# Relaxation rate across a spin-valley hot spot

An electron in a silicon quantum dot can be excited by flipping its spin, which costs the Zeeman energy $E_Z$, or by moving to the upper valley state, which costs the valley splitting $E_V$. A spin-valley coupling mixes these two excitations, so the spin excitation acquires a share of the valley decay rate. The resulting peak of the relaxation rate at $E_V=E_Z$ is called the hot spot. This page derives the height and shape of the peak, bounds the effect of level broadening on it, and evaluates it for a model SiMOS dot tuned through resonance by a gate.

## Conventions and premises

We write $|-\rangle$ and $|+\rangle$ for the lower and upper valley states of the lowest orbital, and $|{\downarrow}\rangle$ and $|{\uparrow}\rangle$ for the lower and upper Zeeman states. In a field $B$ the Zeeman energy is $E_Z=g\mu_B B>0$, with the same $g$ in both valleys. Energies are measured from the ground state.

| State | Valley and spin | Uncoupled energy | Role |
|---|---|---|---|
| $\vert 1\rangle$ | $-,\downarrow$ | $0$ | ground state |
| $\vert 2\rangle$ | $-,\uparrow$ | $E_Z$ | spin excitation |
| $\vert 3\rangle$ | $+,\downarrow$ | $E_V$ | valley excitation |
| $\vert 4\rangle$ | $+,\uparrow$ | $E_V+E_Z$ | double excitation |

The detuning is

$$d=E_V-E_Z .$$

Every rate on this page is a decay rate of a population: a rate $\Gamma$ means a probability falling as $e^{-\Gamma t}$, and the relaxation time is $T_1=1/\Gamma$. The results hold under the following six premises.

**Premise 1 (spin-valley coupling).** A static coupling joins $|2\rangle$ and $|3\rangle$. We choose the phase of $|2\rangle$ to make its matrix element real and positive, and write $\langle 2|H|3\rangle=D/2$. With this convention $D$ is the full anticrossing gap. The model has no other static coupling. In particular, the element between $|1\rangle$ and $|4\rangle$, which lie $E_V+E_Z$ apart, is set to zero.

**Premise 2 (coupling to the bath).** The electron couples weakly to phonon modes $k$, with energies $\hbar\omega_k$ and annihilation operators $a_k$, through an operator that changes the valley and conserves the spin:

$$H_{\rm int}=X\sum_k\left(c_k a_k+c_k^*a_k^\dagger\right),\qquad X=|1\rangle\langle 3|+|3\rangle\langle 1|+|2\rangle\langle 4|+|4\rangle\langle 2| . \tag{1}$$

The model has no other relaxation or dephasing channel. Level shifts caused by the bath are counted as part of $E_Z$ and $E_V$.

**Premise 3 (zero temperature).** The bath is in its vacuum state, so the electron can emit phonons and has none to absorb.

**Premise 4 (flat rate function).** The function

$$G(E)=\frac{2\pi}{\hbar}\sum_k|c_k|^2\,\delta(E-\hbar\omega_k) \tag{2}$$

has the constant value $G_V$ in a window around $E_Z$ that is much wider than $|d|$, $D$ and $\hbar G_V$. By Fermi's golden rule, $G_V$ is the rate of the spin-conserving valley decay $|3\rangle\to|1\rangle$ at $D=0$. Neither $G_V$ nor $D$ changes when $d$ is tuned.

**Premise 5 (near resonance).** The energies $|d|$, $D$ and $\hbar G_V$ are all much smaller than $E_Z$.

**Premise 6 (resolved anticrossing).** The gap is much larger than the valley linewidth: $D\gg\hbar G_V$.

By premise 5, state $|4\rangle$ lies about $E_Z$ above the other two excited states. By premise 3 there is no phonon to supply that energy, so we drop $|4\rangle$ and work with three levels.

## Step 1: the mixed eigenstates

By premise 1 the ground state $|1\rangle$ is an eigenstate of the electron Hamiltonian $H$. In the basis $(|2\rangle,|3\rangle)$ the remaining block is

$$H_{\rm ex}=\begin{pmatrix}E_Z&D/2\\ D/2&E_V\end{pmatrix}=\left(E_Z+\frac d2\right)\mathbb 1+\frac12M,\qquad M=\begin{pmatrix}-d&D\\ D&d\end{pmatrix}. \tag{3}$$

Multiplying out gives $M^2=\Omega^2\,\mathbb 1$, where

$$\Omega=\sqrt{d^2+D^2}.$$

Since $M$ is also traceless, its eigenvalues are $+\Omega$ and $-\Omega$. The two excited levels are therefore

$$E_\pm=E_Z+\frac d2\pm\frac\Omega2 . \tag{4}$$

Their separation $\Omega$ is smallest at $d=0$, where it equals $D$.

The operator $P_\pm=\tfrac12(\mathbb 1\pm M/\Omega)$ gives 1 on the eigenvector of $M$ with eigenvalue $\pm\Omega$ and 0 on the other, so it is the projector on the level $E_\pm$. Its diagonal element on $|3\rangle$ is the probability of finding the valley excitation in that level:

$$\langle 3|P_\pm|3\rangle=\frac12\left(1\pm\frac d\Omega\right). \tag{5}$$

We define the **mostly-spin eigenstate** $|s\rangle$ as the one with the smaller of these two weights, and the **mostly-valley eigenstate** $|v\rangle$ as the other. By (5), $|s\rangle$ is the lower level for $d>0$ and the upper level for $d<0$. At $d=0$ the weights are equal and either level may be called $|s\rangle$. In every case the valley weight of $|s\rangle$ is

$$w=\frac12\left(1-\frac{|d|}{\Omega}\right)=\frac{D^2}{2\Omega\,(\Omega+|d|)} . \tag{6}$$

The second form follows from $(\Omega-|d|)(\Omega+|d|)=D^2$.

Let $\sigma=\pm1$ be the sign of $d$, with $\sigma=+1$ at $d=0$. Then $M|s\rangle=-\sigma\Omega|s\rangle$, and the first row of this equation fixes the ratio of amplitudes as $\langle 3|s\rangle/\langle 2|s\rangle=-\sigma(\Omega-|d|)/D$. Normalising, and taking $|v\rangle$ orthogonal to $|s\rangle$, we obtain

$$|s\rangle=\sqrt{1-w}\,|2\rangle-\sigma\sqrt w\,|3\rangle,\qquad |v\rangle=\sigma\sqrt w\,|2\rangle+\sqrt{1-w}\,|3\rangle . \tag{7}$$

From (4), the energy of the mostly-spin state is

$$E_s=E_Z-\frac\sigma2\left(\Omega-|d|\right). \tag{8}$$

Because $0<\Omega-|d|\le D$, this energy stays within $D/2$ of $E_Z$ at every detuning.

## Step 2: the golden-rule rate

The golden rule assigns a separate decay rate to each eigenstate when the levels are separated by much more than their widths. Here the separation is $\Omega\ge D$, and the widths found below do not exceed $\hbar G_V$, so premise 6 meets this condition at every detuning.

Within the three levels, $X$ sends $|3\rangle$ to $|1\rangle$ and gives zero on $|2\rangle$. Applied to (7), this gives

$$\langle 1|X|s\rangle=-\sigma\sqrt w,\qquad \langle 1|X|v\rangle=\sqrt{1-w},\qquad \langle v|X|s\rangle=0 . \tag{9}$$

The last element shows that the bath causes no direct transition between the two mixed states. The state $|s\rangle$ thus has one decay channel, in which the electron goes to $|1\rangle$ and emits a phonon of energy $E_s$. The spin can flip in this process, although $X$ conserves spin, because $|s\rangle$ already contains the spin-down component $|3\rangle$.

By (1), the amplitude for emission into mode $k$ is $c_k^*\langle 1|X|s\rangle$. Summing over modes and using (2),

$$\Gamma_s=\frac{2\pi}{\hbar}\sum_k|c_k|^2\,|\langle 1|X|s\rangle|^2\,\delta(E_s-\hbar\omega_k)=w\,G(E_s). \tag{10}$$

By (8), a sweep of $E_V$ at fixed field samples $G(E)$ within $D/2$ of the fixed energy $E_Z$. That interval lies inside the window of premise 4, so $G(E_s)=G_V$. Inserting (6) gives the result:

$$\boxed{\;\Gamma_s(d)=\frac{G_V}{2}\left[1-\frac{|d|}{\sqrt{d^2+D^2}}\right]\;} \tag{11}$$

The same steps for $|v\rangle$ give $\Gamma_v=(1-w)\,G_V$, and hence

$$\Gamma_s+\Gamma_v=G_V . \tag{12}$$

The mixing divides the valley decay rate between the two eigenstates and leaves the sum unchanged. With no upward transitions (premise 3), an electron prepared in $|s\rangle$ relaxes with $T_1=1/\Gamma_s$.

## Step 3: the shape of the peak

**Height.** Equation (11) is even in $d$ and decreases as $|d|$ grows, since $|d|/\Omega$ increases with $|d|$. The maximum is at resonance:

$$\Gamma_s(0)=\frac{G_V}{2}. \tag{13}$$

It does not depend on $D$, because at $d=0$ each eigenstate has valley weight $1/2$ whatever the size of the gap.

**Cusp.** For $|d|\ll D$, equation (11) becomes $\Gamma_s\simeq\tfrac12G_V(1-|d|/D)$, so the slope changes sign abruptly at $d=0$. By (5), the rates of the upper and lower levels, $\tfrac12G_V(1\pm d/\Omega)$, are each smooth in $d$. The cusp arises because the label "mostly spin" passes from one level to the other at resonance.

**Wings.** For $|d|\gg D$, put $x=D^2/d^2$ and expand $|d|/\Omega=(1+x)^{-1/2}=1-\tfrac12x+\tfrac38x^2-\dots$ Then

$$\Gamma_s=\frac{G_VD^2}{4d^2}\left[1-\frac{3D^2}{4d^2}+\dots\right]. \tag{14}$$

The leading term $G_VD^2/(4d^2)$ is also an upper bound on $\Gamma_s$, as follows from putting $\Omega>|d|$ into the second form of (6). This term contains $G_V$ and $D$ through the product $G_VD^2$, so it cannot determine them separately.

**Width.** To find the detuning at which the rate has a chosen value $wG_V$, write (6) as $|d|/\Omega=1-2w$. Squaring gives $D^2/\Omega^2=4w(1-w)$, and dividing the first relation by the square root of the second gives

$$|d|=D\,\frac{1-2w}{2\sqrt{w(1-w)}},\qquad 0<w\le\frac12 . \tag{15}$$

Half of the maximum rate corresponds to $w=1/4$, for which $|d|=D/\sqrt3$. The full width at half maximum is

$$\Delta d=\frac{2D}{\sqrt3}. \tag{16}$$

The height of the peak therefore determines $G_V$, and its width determines $D$.

## Step 4: how large the gap must be

To make premise 6 quantitative, we now set it aside and treat mixing and decay together. Under premises 2 to 5, the Born–Markov and rotating-wave approximations give a Lindblad equation for the electron's density matrix $\rho$. Since $G(E)$ has the same value for both transitions to the ground state, there is a single jump operator, $L=|1\rangle\langle 3|$:

$$\dot\rho=-\frac i\hbar[H,\rho]+G_V\left(L\rho L^\dagger-\tfrac12L^\dagger L\rho-\tfrac12\rho L^\dagger L\right). \tag{17}$$

The term $L\rho L^\dagger=\rho_{33}|1\rangle\langle 1|$ feeds the ground state and has no element in the excited block. That block therefore obeys $\dot\rho_{\rm ex}=-(i/\hbar)(H_{\rm eff}\rho_{\rm ex}-\rho_{\rm ex}H_{\rm eff}^\dagger)$. With $\gamma=\hbar G_V$, and with the constant $E_Z$ subtracted from the diagonal,

$$H_{\rm eff}=\begin{pmatrix}0&D/2\\ D/2&d-i\gamma/2\end{pmatrix}.$$

Its eigenvalues solve $\lambda^2-(d-i\gamma/2)\lambda-D^2/4=0$, so

$$\lambda_\pm=\frac12\left(d-\frac{i\gamma}2\right)\pm\frac12\sqrt{\left(d-\frac{i\gamma}2\right)^2+D^2}. \tag{18}$$

An eigenvector of $H_{\rm eff}$ evolves as $e^{-i\lambda t/\hbar}$, so its population decays at the rate $-2\,\mathrm{Im}\,\lambda/\hbar$. We call the smaller of the two rates $\Gamma_{\rm slow}$.

### At resonance

For $d=0$ the root in (18) is $\sqrt{D^2-\gamma^2/4}$. If $D\ge\gamma/2$ it is real, and both modes decay at $G_V/2$, in agreement with (13). If $D<\gamma/2$ it is imaginary, and

$$\Gamma_{\rm slow}(0)=\frac{G_V}2\left[1-\sqrt{1-\frac{4D^2}{\gamma^2}}\right]. \tag{19}$$

This tends to $D^2/(\hbar^2G_V)$ for $D\ll\gamma$. Reaching the peak value $G_V/2$ thus requires $D\ge\hbar G_V/2$.

### Away from resonance

For $d\ne0$, write the root in (18) as $p-i\sigma q$ with $p>0$. Squaring it and comparing real and imaginary parts gives

$$p^2-q^2=d^2+D^2-\frac{\gamma^2}4,\qquad 2pq=|d|\,\gamma . \tag{20}$$

The second equation makes $q$ positive. The rates belonging to $\lambda_\pm$ are $(\gamma/2\pm\sigma q)/\hbar$, so the slow mode is the lower level for $d>0$ and the upper level for $d<0$, just as $|s\rangle$ is. Define $u$ by $q=\gamma u/2$. Then $p=|d|/u$ and

$$\Gamma_{\rm slow}=\frac{G_V}2(1-u).$$

Substituting $p$ and $q$ into the first equation of (20) and collecting terms yields

$$(1-u^2)\left(\frac{d^2}{u^2}+\frac{\gamma^2}4\right)=D^2 . \tag{21}$$

The right side and the second bracket are positive, so $0<u<1$. Moving the term in $\gamma^2$ to the right gives $d^2(1-u^2)/u^2=D_*^2$, or

$$u=\frac{|d|}{\sqrt{d^2+D_*^2}},\qquad D_*^2=D^2-\frac{\gamma^2}4(1-u^2). \tag{22}$$

Hence $\Gamma_{\rm slow}$ is given by (11) with $D$ replaced by a reduced gap $D_*$, whose square lies between $D^2-\gamma^2/4$ and $D^2$.

The first form of (6) shows that $w$ increases with the gap, so $\Gamma_{\rm slow}\le\Gamma_s$. The second form shows that $w/D^2$ decreases with the gap, so $\Gamma_{\rm slow}/\Gamma_s\ge D_*^2/D^2$. Together with the result at resonance, this proves that for $D\ge\hbar G_V/2$ and any detuning

$$1-\left(\frac{\hbar G_V}{2D}\right)^2\le\frac{\Gamma_{\rm slow}}{\Gamma_s}\le1 . \tag{23}$$

Level broadening lowers the rate below (11) by a fraction of at most $(\hbar G_V/2D)^2$. Premise 6 is the condition that this fraction be small.

## Numerical illustration: a gate sweep at fixed field

Consider a model SiMOS dot at a fixed field of 1.5 T. We assume $g$ = 2, a gap $D$ = 0.20 μeV and a valley decay rate $G_V$ = 1.0 × 10⁶ s⁻¹. We also assume that the valley splitting is linear in the gate voltage $V$, measured from a reference setting:

$$E_V=E_{V0}+\kappa V ,$$

with assumed values $E_{V0}$ = 150 μeV and $\kappa$ = 0.5 meV/V. All numbers below belong to this model.

The Zeeman energy is $E_Z$ = 173.7 μeV. Resonance occurs at $V_{\rm res}=(E_Z-E_{V0})/\kappa$, which is 47.3 mV, and the detuning is $d=\kappa\,(V-V_{\rm res})$.

The valley linewidth is $\hbar G_V$ = 0.658 neV, so the gap is 304 times larger, as premise 6 requires. By (23), broadening changes the rates by a fraction of at most 2.7 × 10⁻⁶. The largest detuning in the table is 5.8 percent of $E_Z$, in line with premise 5.

The table lists (11) beside the leading term of (14). Each row applies on both sides of resonance.

| Gate offset from $V_{\rm res}$ (mV) | $\lvert d\rvert$ (μeV) | $\Gamma_s$ (s⁻¹) | $G_VD^2/(4d^2)$ (s⁻¹) | $T_1$ (μs) |
|---|---|---|---|---|
| 0 | 0 | 5.00 × 10⁵ | diverges | 2 |
| 0.2 | 0.100 | 2.76 × 10⁵ | 1.00 × 10⁶ | 3.62 |
| 0.4 | 0.200 | 1.46 × 10⁵ | 2.50 × 10⁵ | 6.83 |
| 1 | 0.500 | 3.58 × 10⁴ | 40000 | 28.0 |
| 4 | 2 | 2480 | 2500 | 403 |
| 20 | 10 | 100 | 100 | 1.00 × 10⁴ |

By (16), the peak has a full width at half maximum of 0.231 μeV, which is 0.462 mV of gate voltage. At an offset of 0.4 mV, where $|d|=D$, the wing formula is too large by a factor of 1.71. At 20 mV its excess has fallen to 0.030 percent, matching the correction $3D^2/(4d^2)$ in (14).

How far from resonance must the gate be set before the wing formula can replace (11)? The plot shows both, together with $\Gamma_v=G_V-\Gamma_s$, against the gate offset on logarithmic axes, for $D$ = 0.20 μeV, $G_V$ = 1.0 × 10⁶ s⁻¹ and $\kappa$ = 0.5 meV/V. For $|d|\ll D$ the two rates approach the common value $G_V/2$ while the wing formula keeps rising; once $|d|$ exceeds a few times $D$, $\Gamma_s$ joins the wing formula from below and falls as $1/d^2$, leaving almost all of $G_V$ to the mostly-valley state.

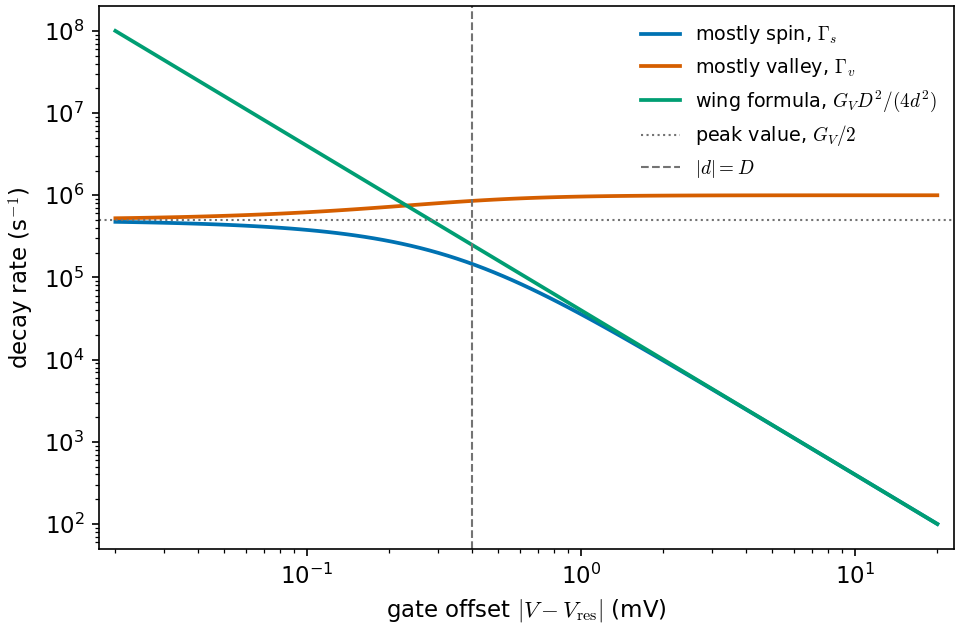

Finally, a relaxation time of 1 ms requires the valley weight $w=1/(G_VT_1)$ = 0.0010. Equation (15) turns this into a detuning of 3.16 μeV. Moving the gate by 6.32 mV to either side of resonance therefore lengthens $T_1$ of the model dot from 2 μs to 1 ms.